# How an interface turns a spin current into a charge current

A spin current flowing into a two-dimensional electron system through its surface is measured per area. The charge current it drives within the plane is measured per width. Their ratio is therefore a length, the inverse Edelstein length. This guide derives it for two systems:

- a Rashba interface, with two spin-split Fermi contours;
- an isolated helical Dirac surface, with one contour.

At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

The interface lies in the $xy$ plane, and $\mathbf k=k(\cos\varphi,\sin\varphi)$. Electrons have charge $-e$, with $e>0$. The two Hamiltonians are

$$H_R=\frac{\hbar^2k^2}{2m}+\alpha\,(k_x\sigma_y-k_y\sigma_x),\qquad H_D=\hbar v_F\,(k_x\sigma_y-k_y\sigma_x),$$

with $\alpha>0$ and $v_F>0$. The Fermi energy $E_F$ is positive, measured from the point $k=0$ where the branches touch.

The transport premises are these:

1. Temperature is zero and the response is linear, so $-\partial f_0/\partial E=\delta(E-E_F)$ for the equilibrium occupation $f_0$.
2. The interface states are described by the populations of their energy eigenstates. Coherences between branches are omitted.
3. Within the interface, a deviation $\delta f$ from equilibrium relaxes at the rate $\delta f/\tau$, with the same $\tau$ on every contour.
4. A spin-polarised contact exchanges electrons with the interface states at a rate $\Gamma$ that is the same for every direction and every contour.

Let $G$ be the net amount of $\sigma_y$ deposited in the interface populations per area and time. An electron with spin along $+y$ counts as $+1$, and one with spin along $-y$ counts as $-1$. The spin current in charge units is

$$J_s=-eG .$$

Spin that the entry process does not leave in these populations is not counted in $J_s$. The charge current per width along $x$ is $j_c$. We seek the signed ratio and its magnitude,

$$\Lambda=\frac{j_c}{J_s},\qquad \lambda=|\Lambda| .$$

## 2. Spin directions of the eigenstates

Both Hamiltonians contain the same spin operator:

$$k_x\sigma_y-k_y\sigma_x=k\,\mathbf u\cdot\boldsymbol\sigma,\qquad \mathbf u=(-\sin\varphi,\cos\varphi,0).$$

Since $\mathbf u$ is a unit vector, $\mathbf u\cdot\boldsymbol\sigma$ has eigenvalues $s=\pm1$. The eigenstate with label $s$ has spin direction $s\mathbf u$, so its $y$ component is

$$n_y=s\cos\varphi .$$

Spin is perpendicular to momentum, and the two branches have opposite spin at the same $\mathbf k$.

**Predict:** a contact holds an excess of electrons with spin $+y$ and an equal deficit of electrons with spin $-y$. Which interface states gain electrons, and which lose them?

## 3. What the contact does to the populations

Let the chemical potentials in the contact be $E_F+\Delta$ for spin $+y$ and $E_F-\Delta$ for spin $-y$. To first order in $\Delta$, the occupations of the contact states differ from $f_0$ by $\pm\Delta\,(-\partial f_0/\partial E)$.

An electron with spin $\pm y$ overlaps with an interface state of spin direction $\mathbf n$ with probability $(1\pm n_y)/2$. Summing both spins gives the inflow

$$\Gamma\left[\frac{1+n_y}{2}\Delta-\frac{1-n_y}{2}\Delta\right]\left(-\frac{\partial f_0}{\partial E}\right)=\Gamma\Delta\,n_y\left(-\frac{\partial f_0}{\partial E}\right).$$

That answers the prompt: states with $n_y>0$ gain electrons and states with $n_y<0$ lose them.

Electrons also return to the contact at the rate $\Gamma\,\delta f$. The net source is the difference, and in the steady state it balances relaxation:

$$g=\Gamma\Delta\,n_y\left(-\frac{\partial f_0}{\partial E}\right)-\Gamma\,\delta f=\frac{\delta f}{\tau}.$$

Solving this linear equation for $\delta f$ gives

$$\delta f=U\,n_y\left(-\frac{\partial f_0}{\partial E}\right),\qquad U=\frac{\Gamma\tau}{1+\Gamma\tau}\,\Delta,\qquad g=\frac{\delta f}{\tau}.$$

The average of $n_y=s\cos\varphi$ around a circular contour is zero. The contact thus adds no net charge to either contour, and the relaxation term removes none.

**Predict:** the amplitude $U$ depends on the quality of the contact. Will the length depend on it too?

## 4. One formula for both systems

A circular contour of radius $k_s$ and outward group speed $v_s$ has the density of states per area

$$N_s=\frac{1}{4\pi^2}\int_0^{2\pi}\frac{k_s\,d\varphi}{\hbar v_s}=\frac{k_s}{2\pi\hbar v_s}.$$

Each electron deposited in a state carries $n_y$ of spin. With $n_y^2=\cos^2\varphi$, whose angular average is $1/2$, the deposited spin is

$$G=\sum_s N_s\,\frac{U}{\tau}\,\langle\cos^2\varphi\rangle=\frac{U}{2\tau}\sum_s N_s .$$

The charge current weights $\delta f$ with the velocity $v_s\cos\varphi$ instead:

$$j_c=-e\sum_s N_s\,U\,\langle v_s\cos\varphi\; s\cos\varphi\rangle=-\frac{eU}{2}\sum_s s\,N_sv_s .$$

Dividing $j_c$ by $J_s=-eG$ gives

$$\boxed{\;\Lambda=\tau\,\frac{\sum_s s\,N_sv_s}{\sum_s N_s}\;}$$

The amplitude $U$ has cancelled, so under these premises the length is independent of $\Gamma$ and $\Delta$. The current along $y$ vanishes because the average of $\sin\varphi\cos\varphi$ is zero: the charge current is perpendicular to the injected spin.

## 5. The isolated helical surface

For $H_D$ with $E_F>0$ there is one contour, with $s=+1$. Its energy is $\hbar v_Fk$, so its group speed is $v_F$. The boxed formula has one term above and one below:

$$\Lambda_D=v_F\tau .$$

An operator argument confirms this. The velocity operator is

$$\hat v_x=\frac1\hbar\frac{\partial H_D}{\partial k_x}=v_F\sigma_y .$$

Hence $j_c=-ev_FS$, where $S$ is the density of $\sigma_y$ in the interface. Relaxation at rate $1/\tau$ balances deposition, so $S=G\tau$. Together these give $j_c=v_F\tau J_s$.

**Predict:** a Rashba interface has two contours of opposite spin. If their speeds are equal, what decides how much current survives?

## 6. The two Rashba contours

The branch energies are

$$E_s=\frac{\hbar^2k^2}{2m}+s\alpha k .$$

Define the Rashba wavenumber $q=m\alpha/\hbar^2$. Setting $E_s=E_F$ gives the quadratic equation

$$k^2+2sqk-\frac{2mE_F}{\hbar^2}=0 .$$

For $E_F>0$ each branch has one positive root:

$$k_s=k_0-sq,\qquad k_0=\sqrt{q^2+\frac{2mE_F}{\hbar^2}} .$$

The branch $s=-1$ forms the outer contour and $s=+1$ the inner one. The group speed follows by differentiation:

$$v_s=\frac{\hbar k_s}{m}+\frac{s\alpha}{\hbar}=\frac{\hbar}{m}(k_s+sq)=\frac{\hbar k_0}{m}\equiv v .$$

The speeds are equal. With a common speed, $N_s$ is proportional to $k_s$, so the difference in contour radius decides the answer:

$$\Lambda_R=\tau v\,\frac{k_+-k_-}{k_++k_-}=\tau v\,\frac{-2q}{2k_0}=-\tau\,\frac{\hbar k_0}{m}\,\frac{q}{k_0}=-\frac{\hbar q\tau}{m}.$$

Inserting $q=m\alpha/\hbar^2$ gives

$$\boxed{\;\Lambda_R=-\frac{\alpha\tau}{\hbar},\qquad \lambda_R=\frac{\alpha\tau}{\hbar}\;}$$

The minus sign records that the outer contour, which has more states, has the opposite spin texture to the contour of $H_D$. Reversing the sign of $\alpha$ reverses the current.

No expansion in $\alpha$ was made. The weakly split interface, $q\ll k_0$, is thus a special case of a result that holds for every $E_F>0$ under the stated premises.

It also helps to write the result as

$$\lambda_R=v\tau\,\frac{q}{k_0}.$$

Each contour alone would give a length $v\tau$. The two nearly cancel when $q\ll k_0$, and the fraction $q/k_0$ survives.

## 7. A tempting shortcut, and its sign

The Rashba velocity operator is

$$\hat v_x=\frac{\hbar k_x}{m}+\frac{\alpha}{\hbar}\sigma_y .$$

**Predict:** if you keep the second term alone and use $S=G\tau$, what do you find?

You find $+\alpha\tau/\hbar$: the right magnitude with the wrong sign. The first term contributes as well, because the populations of Section 3 carry net momentum. Per unit of spin density, the average of $k_x$ over $\delta f$ gives

$$\frac{\sum k_x\,\delta f}{\sum n_y\,\delta f}=\frac{N_+k_+-N_-k_-}{N_++N_-}=\frac{k_+^2-k_-^2}{k_++k_-}=k_+-k_-=-2q .$$

Multiplied by $\hbar/m$, this is $-2\alpha/\hbar$. Adding the spin term restores the result:

$$-\frac{2\alpha}{\hbar}+\frac{\alpha}{\hbar}=-\frac{\alpha}{\hbar}.$$

## 8. Why the common relaxation time matters

**Predict:** the Rashba length is what remains after two contours compete. What happens if one of them relaxes slightly more slowly?

Replace premise 3 by $\tau_\pm=\tau(1\mp\eta)$, so that $\eta>0$ favours the outer contour. Take weak contact coupling, $\Gamma\tau_\pm\ll1$. To leading order the return flow drops out, and the source $g$ has the same amplitude on both contours. Each contour then contributes to the current in proportion to its own relaxation time:

$$\Lambda=v\,\frac{k_+\tau_+-k_-\tau_-}{k_++k_-}.$$

With $\varepsilon=q/k_0$ the radii are $k_\pm=k_0(1\mp\varepsilon)$, and

$$\Lambda=\frac{v\tau}{2}\Big[(1-\varepsilon)(1-\eta)-(1+\varepsilon)(1+\eta)\Big]=-v\tau(\varepsilon+\eta).$$

The mismatch $\eta$ enters on the same footing as the splitting $\varepsilon$. At $\eta=-\varepsilon$ the current vanishes. The formula $\alpha\tau/\hbar$ therefore rests on relaxation times whose relative mismatch is small compared with $q/k_0$.

## 9. Numerical illustration: LaAlO₃/SrTiO₃ in a single-band model

Treat the electrons at the interface as one parabolic band with Rashba coupling. To set their density, take the area of one interface cell as $a^2$, with the room-temperature lattice constant of cubic SrTiO₃, $a=$ 3.905 Å (compiled value, Zhang 2017). The remaining parameters are assumed:

| Assumed model parameter | Value |
|---|---|
| electrons per interface cell | 0.02 |
| effective mass $m$, in free-electron masses | 0.7 |
| Rashba coupling $\alpha$ | 3 meV nm |
| relaxation time $\tau$ | 1 ps |

**Step 1: density and contours.** The sheet density is $n=$ 1.31 × 10¹³ cm⁻². At zero temperature the two filled discs contain

$$n=\frac{k_+^2+k_-^2}{4\pi}=\frac{k_0^2+q^2}{2\pi},\qquad\text{so}\qquad k_0=\sqrt{2\pi n-q^2}.$$

This gives $q=$ 0.0276 nm⁻¹ and $k_0=$ 0.907 nm⁻¹. The Fermi energy $E_F=\hbar^2(k_0^2-q^2)/2m$ is 44.8 meV. It is positive, as the derivation requires.

**Step 2: are the branches resolved?** The splitting at $k_0$ is $2\alpha k_0=$ 5.44 meV, and the relaxation broadening is $\hbar/\tau=$ 0.658 meV. The splitting is the larger of the two, in line with a description by separate branch populations.

**Predict:** before computing the length, decide whether doubling the electron density would change it at fixed $\alpha$ and $\tau$.

**Step 3: the length.** The density does not appear in $\alpha\tau/\hbar$, so doubling it changes nothing. The model gives

$$\lambda_R=\frac{\alpha\tau}{\hbar}=\text{4.56}\ \text{nm}.$$

**Step 4: comparison with one contour.** The common Fermi speed is $v=$ 1.50 × 10⁵ m/s. An isolated helical contour with this speed and the same $\tau$ would have $\lambda_D=v\tau=$ 150 nm. The ratio of the two lengths is $q/k_0=$ 0.0304, the fraction that survives the competition between the Rashba contours. By Section 8, this is also the size of the relative mismatch $|\eta|$ that could cancel the current.

The signed length $\Lambda$ is plotted against the mismatch $\eta$ of Section 8 for three electron densities, in the limit of weak contact coupling, with $m$, $\alpha=$ 3 meV nm and $\tau=$ 1 ps held fixed. The lines meet at $\eta=0$, where $\Lambda=-\alpha\tau/\hbar$ whatever the density. Away from that point the length does depend on density: the line is steeper for more electrons, and a smaller negative mismatch suffices to reverse the current.

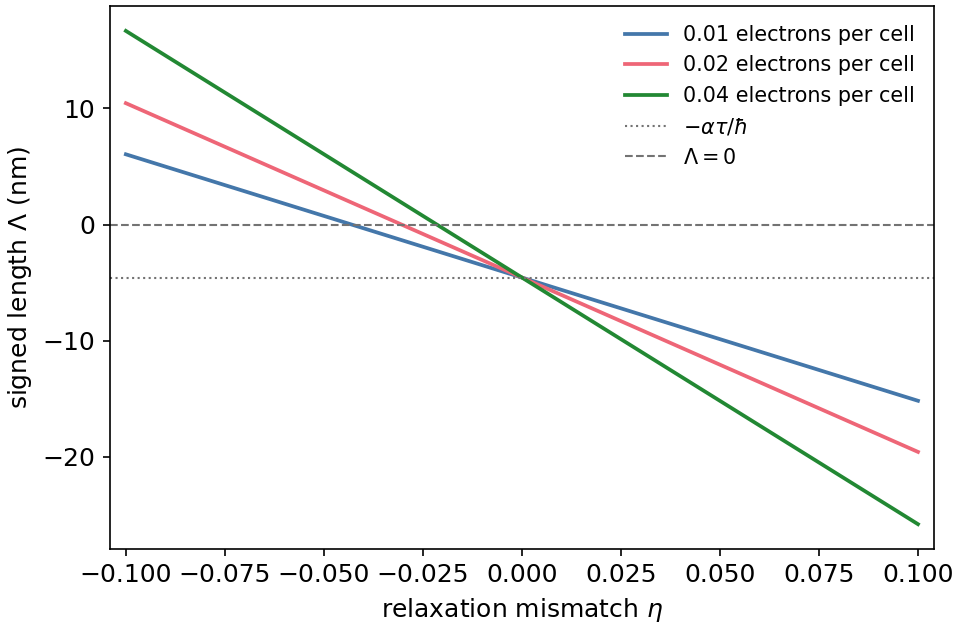

**Step 5: the current.** For a chosen spin current density $J_s=$ 100 A/cm², the charge current per width has magnitude

$$|j_c|=\lambda_RJ_s=\text{0.00456}\ \text{A/m}.$$

These lengths and currents are results of the model with its assumed parameters.